A bath contains 0.5 mM of a sodium surfactant, roughly like sodium dodecyl sulfate, and 100 mM NaCl. In a model with ideal ions, its surface tension is calculated from pressures and site occupancy, and the ions at the surface are counted separately.

**Problem.** Use tension slopes to find the surfactant excess $\Gamma_S$ and the chloride excess $\Gamma_{Cl}$, both relative to the bulk. Check $\Gamma_S$ against the count.

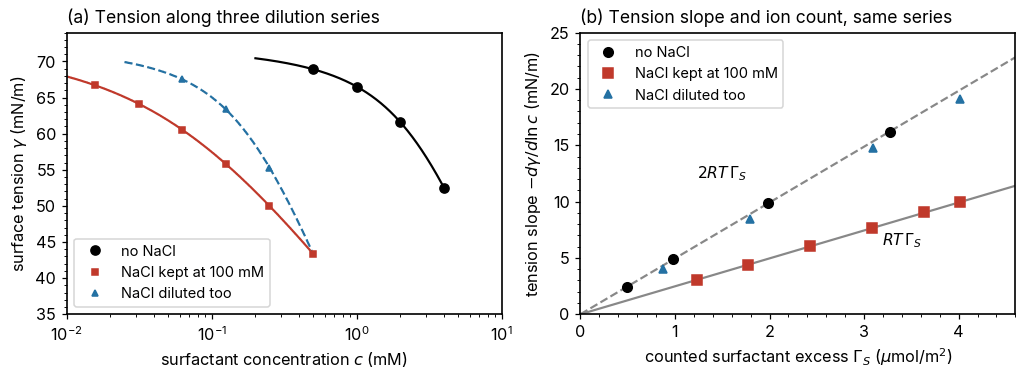

**Step 1: dilute with brine.** The red and blue curves in (a) meet at our bath: one surface, two ways of leaving it. Gibbs's equation is

$$-d\gamma=RT\sum_i\Gamma_i\,d\ln c_i,\qquad RT=2.479\ \text{kJ/mol}.$$

Along the red curve the salt stays fixed, so almost only the surfactant term contributes. The rightmost red square in (b) has a height of about 10.0 mN/m:

$$\Gamma_S\approx\frac{10.0}{2.479}=4.03\ \mu\text{mol/m}^2.$$

**Step 2: dilute with water.** Now all three ions are diluted by the same factor. Neutrality requires $\Gamma_{Na}=\Gamma_S+\Gamma_{Cl}$, so the slope is $2RT\,\Gamma_{Na}$. The rightmost blue triangle, at about 19.1 mN/m, gives

$$\Gamma_{Na}\approx\frac{19.1}{2\times2.479}=3.85\ \mu\text{mol/m}^2.$$

**Step 3: combine the slopes.** In Step 1 the surfactant's own sodium, 0.5 of 100.5 mM, was diluted too. It contributed $(0.5/100.5)\times3.85=0.02$, so $\Gamma_S=4.01$ and

$$\Gamma_{Cl}=3.85-4.01=-0.16\ \mu\text{mol/m}^2.$$

The charged surface repels chloride. Two tension slopes have revealed an ion that is missing from the surface.

**Check.** Drop from the red square to the horizontal axis, which carries the independent count: it also reads 4.01. The dashed line marks zero chloride excess; the salt-free black circles lie on it, and our triangle falls about 0.8 mN/m short.

**Before using this on a real bath.** Ion activities also change when the salt is diluted. An estimate for this bath lowers the water-dilution slope by about 1.8 mN/m, more than the chloride gap itself, so that correction must come first.